Spatial-frequency response of diffusive microloading: notes in the margin

The annotated line. Let fluorine radicals diffuse with coefficient D through a half-space of gas above a silicon wafer that consumes them with reaction velocity kρ(x). A small pattern-density mode δρ of wavenumber q changes the surface radical density by

δn/n₀ = −k δρ / (kρ₀ + Dq),

so that the crossover length is ℓ = D/(kρ₀).

PREMISES AND SIGNS

Note 1, at "reaction velocity kρ(x)".
The height z is measured upward from the wafer at z = 0. The pattern density ρ is the open silicon fraction of the wafer area, averaged over cells that hold many openings and are small compared with 1/q. The mask consumes no radicals. One unit of open area removes k n radicals per unit time, where n is the cell-averaged density just above the wafer. One unit of wafer area therefore removes

J = kρn.

The constant k has the dimension of a velocity and is taken to be independent of n, of position and of etch depth.

Note 2, at "small mode".
Write ρ = ρ₀ + P cos qx with q > 0 and P ≪ ρ₀. The surface density is then n₀ + N cos qx, where n₀ is its mean. Inserting both into J = kρn and keeping first order gives the modulated removal S cos qx with

S = kρ₀N + k n₀P.   (1)

The first term is the reaction to a changed density, the second the reaction to a changed open area. The product of P and N is of second order; Note 13 works out what it does. The ratio δn/δρ in the annotated line means N/P.

Note 3, at "half-space".
The unmodulated state has no fixed density far above the wafer. If all radicals arrive from above with flux J₀, steady diffusion gives a density linear in z. Its slope follows from D dn/dz = J₀ = kρ₀n₀:

n(z) = n₀ (1 + z/ℓ), with ℓ = D/(kρ₀).

This density grows without bound, so the half-space is specified by its supply of radicals and not by a density at infinity. The same ℓ that will mark the crossover is the height at which the unmodulated density has doubled.

FIRST DERIVATION: THE STEADY FIELD

Note 4, at the step "subtract the unmodulated state".
In steady state the gas obeys

D (∂²n/∂x² + ∂²n/∂z²) + G(z) = 0,

where G(z) is the production of radicals per unit volume by the discharge, taken to be uniform along the wafer and unaffected by the pattern. The unmodulated state obeys the same equation with the same G. The difference δn(x, z) of the two states therefore obeys Laplace's equation, whatever G(z) is:

∂²δn/∂x² + ∂²δn/∂z² = 0.

Note 5, at the step "take the decaying exponential".
Put δn = f(z) cos qx. Laplace's equation becomes f″ = q²f, with the solution

f = A exp(−qz) + B exp(+qz).

The supply from far above carries no lateral modulation, so the modulated flux, proportional to f′, must vanish as z → ∞. This requires B = 0. At z = 0 the amplitude is N, hence A = N and

δn(x, z) = N exp(−qz) cos qx.

The disturbance reaches a height of order 1/q into the gas, a length set by the pattern alone.

Note 6, at the step "match the flux".
The flux toward the wafer is +D ∂n/∂z, since diffusion runs from high to low density and the wafer lies below. Its modulated part at z = 0 is −DqN cos qx. It must supply the modulated removal (1):

−DqN = kρ₀N + k n₀P.

Collecting the terms in N gives

N/n₀ = −kP / (kρ₀ + Dq),

which is the annotated line. The minus sign says that radicals are scarcer where more silicon is open.

SECOND DERIVATION: COUNTING MISSING RADICALS

Note 7, at the step "replace the reaction by a sink".
This route follows individual removals in time and does not solve Laplace's equation. Treat the wafer as a reflecting wall and enter the modulated consumption S cos qx as a separate account of radicals taken out at z = 0. Each additional radical removed leaves a deficit of one, and each radical spared leaves a surplus of one. The diffusion equation is linear, so deficits and surpluses spread independently of each other.

In unbounded gas a unit deficit of age τ has the Gaussian density (4πDτ)^(−3/2) exp(−r²/4Dτ), with r the distance from the place of removal. A reflecting wall through that place confines the deficit to half the space and doubles its density:

g(r, τ) = 2 (4πDτ)^(−3/2) exp(−r²/4Dτ).

The Gaussian is symmetric about the wall, so its normal flux there is zero, as reflection demands. Its integral over the half-space is 1, as the count of one missing radical demands.

Note 8, at the step "sum over the wafer".
Consider removals of one age τ. At the surface point x, the deficits from all places (x + u, y′) add up to

S ∫∫ cos[q(x + u)] g du dy′, with r² = u² + y′².

The integral over y′ gives √(4πDτ). In the integral over u, expand cos[q(x + u)] = cos qx cos qu − sin qx sin qu. The sine term is odd in u and integrates to zero. What remains is

I(q) = ∫ exp(−u²/4Dτ) cos qu du.

Differentiating with respect to q and integrating by parts gives dI/dq = −2Dτq I. With I(0) = √(4πDτ) it follows that

I(q) = √(4πDτ) exp(−Dq²τ).

The two factors √(4πDτ) cancel two of the three in g. Removals of age τ thus contribute, per unit of age, the surface deficit

S cos qx · exp(−Dq²τ) / √(πDτ).

Note 9, at the step "sum over all ages".
In a steady state S has been the same at all past times, so the ages run from 0 to ∞. With v = q√(Dτ),

∫₀^∞ exp(−Dq²τ)/√(πDτ) dτ = [1/(Dq)] · (2/√π) ∫₀^∞ exp(−v²) dv = 1/(Dq).

The surface density therefore deviates by

N = −S/(Dq).   (2)

Stopping the integral at age T replaces 1/(Dq) by erf(q√(DT))/(Dq). Removals younger than 1/(Dq²) thus supply 84.3 % of the deficit.

For q = 0 the integral diverges, because the factor exp(−Dq²τ) is then missing. The unmodulated removal must accordingly be balanced against the supply, as in Note 3, and cannot be summed as a set of deficits.

Note 10, at the step "close the account".
The removal S is not given in advance, since it depends on the density it produces. Inserting (1) into (2) gives

DqN = −(kρ₀N + k n₀P),

and solving for N gives

N/n₀ = −kP / (kρ₀ + Dq).

This is the annotated line again. The term Dq now appears as the inverse of the deficit that a unit modulated removal leaves at the surface.

WHAT EACH ROUTE ASSUMES

Note 11, at "by either method".
Both routes share these premises:
– a flat wafer and a cell-averaged removal kρn of first order in n;
– a constant D, no gas flow, and no loss of radicals within the gas;
– a supply that is uniform along the wafer and unaffected by the pattern;
– a mean free path small compared with 1/q;
– first order in P.

The first route assumes in addition that a steady state exists. It uses the condition far above the wafer explicitly, to strike out the growing exponential. It needs no initial state and no knowledge of how a single radical spreads.

The second route assumes the time-dependent diffusion equation and a modulated removal that has been steady for a time long compared with 1/(Dq²). It uses the half-space through the Gaussian g, which meets one wall and no other. It needs no separation into modes in z.

The agreement of the two routes checks the solution of the transport problem. It does not check the shared premises.

READING THE RESULT

Note 12, at "crossover length".
Dividing numerator and denominator by kρ₀ gives

δn/n₀ = −(δρ/ρ₀) / (1 + qℓ).

For qℓ → 0 this tends to −δρ/ρ₀. The same value follows from a fixed supply J₀ = kρn, which makes n inversely proportional to ρ. For qℓ ≫ 1 the response becomes −(δρ/ρ₀)/(qℓ), and lateral diffusion levels the density. The response is half its long-wave value at q = 1/ℓ. The pattern period at that point is 2πℓ, not ℓ.

The removal per wafer area responds in the opposite sense. From J = kρn,

δJ/J₀ = δρ/ρ₀ + δn/n₀ = (δρ/ρ₀) · qℓ/(1 + qℓ).

A denser region draws more radicals in total, while each unit of its open area receives fewer.

Note 13, at "small", continued.
Let a = P/ρ₀ and b = qℓ, and expand the surface density as N₀ + N₁ cos qx + N₂ cos 2qx + … . The product ρn couples neighbouring harmonics, and harmonic m diffuses with wavenumber mq. Flux matching for the first two harmonics gives

(1 + b) N₁ + aN₀ + aN₂/2 = 0,
(1 + 2b) N₂ + aN₁/2 + aN₃/2 = 0.

N₃ is of order a³ and is dropped. Eliminating N₂ yields

N₁/N₀ = −a / [1 + b − a²/(4(1 + 2b))].

The first correction to the annotated line is therefore of relative order a², with the factor 1/[4(1 + b)(1 + 2b)].

Note 14, at "half-space", continued.
Let the gas end at height H. If the top delivers a fixed flux, the modulated flux vanishes there and f is proportional to cosh[q(H − z)]. If the top holds a fixed density, f is proportional to sinh[q(H − z)]. Repeating Note 6 replaces Dq by

Dq tanh qH   (fixed flux),
Dq coth qH   (fixed density).

Both tend to Dq for qH ≫ 1, which is the condition for speaking of a half-space. For q → 0 they part: the first tends to 0 and the second to D/H. A top of fixed density thus limits the long-wave response to −k δρ/(kρ₀ + D/H).

A WORKED CASE

Note 15, at "sensor arrays in SF₆".
Take a model etch of a silicon sensor wafer with fluorine radicals from an SF₆ discharge. Assumed parameters are D = 0.05 m²/s, k = 20 m/s and a gas temperature of 400 K. The mean open fraction is ρ₀ = 0.2, modulated by P = 0.05 with a period of 20 mm. Then

ℓ = 12.5 mm, and half response falls at the period 2πℓ = 78.5 mm.

The array has qℓ = 3.93. Its surface radical density is lower by 5.07 % at the densest places and higher by the same amount at the sparsest. The first-order long-wave limit −δρ/ρ₀ of Note 12 has the magnitude 25 %.

Let the etch depth be proportional to the radical flux per open area, and let the mean depth be 300 µm. The depth difference between the sparsest and densest places is then 2|δn/n₀| times the mean depth, or 30.4 µm. The correction of Note 13 changes the response by 0.036 %.

The mean free path λ follows from the convention D = λv̄/3 with the mean thermal speed v̄ = √(8k_BT/πm) and the mass m = 18.998 amu of fluorine. It is 0.225 mm, which gives qλ = 0.071. The age 1/(Dq²) of Note 9 is 0.203 ms.

Note 16, at "response".
With an assumed gas height H = 50 mm, the ratio of −δn/n₀ to δρ/ρ₀ in the same model is:

Period 20 mm: half-space 0.203; fixed flux 0.203; fixed density 0.203.
Period 50 mm: half-space 0.389; fixed flux 0.389; fixed density 0.389.
Period 200 mm: half-space 0.718; fixed flux 0.735; fixed density 0.700.

Since tanh qH < 1 < coth qH, the half-space value lies between the other two at every period.

The plot below shows this ratio against the pattern period for the three cases, with ℓ = 12.5 mm and H = 50 mm held fixed. The curves run together at short periods and are still close at the half-response period 2πℓ. At long periods they part: the fixed-flux and half-space curves rise toward 1, the former sooner, while the fixed-density curve levels off at 1/(1 + ℓ/H) = 0.80.

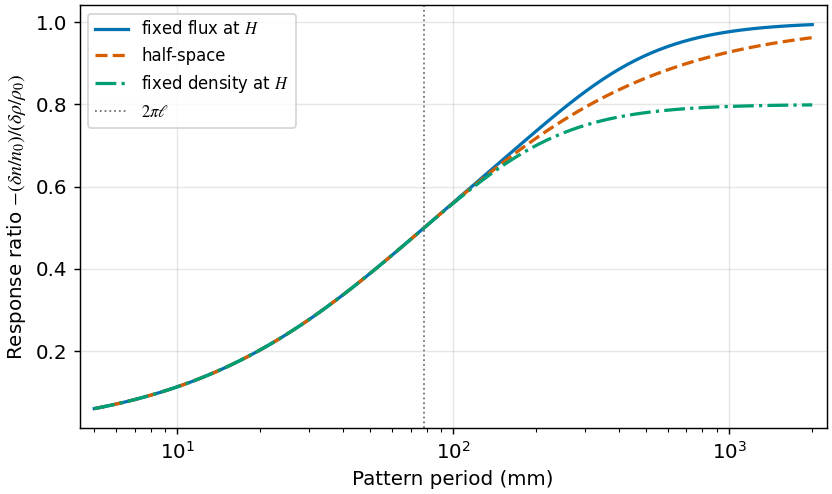

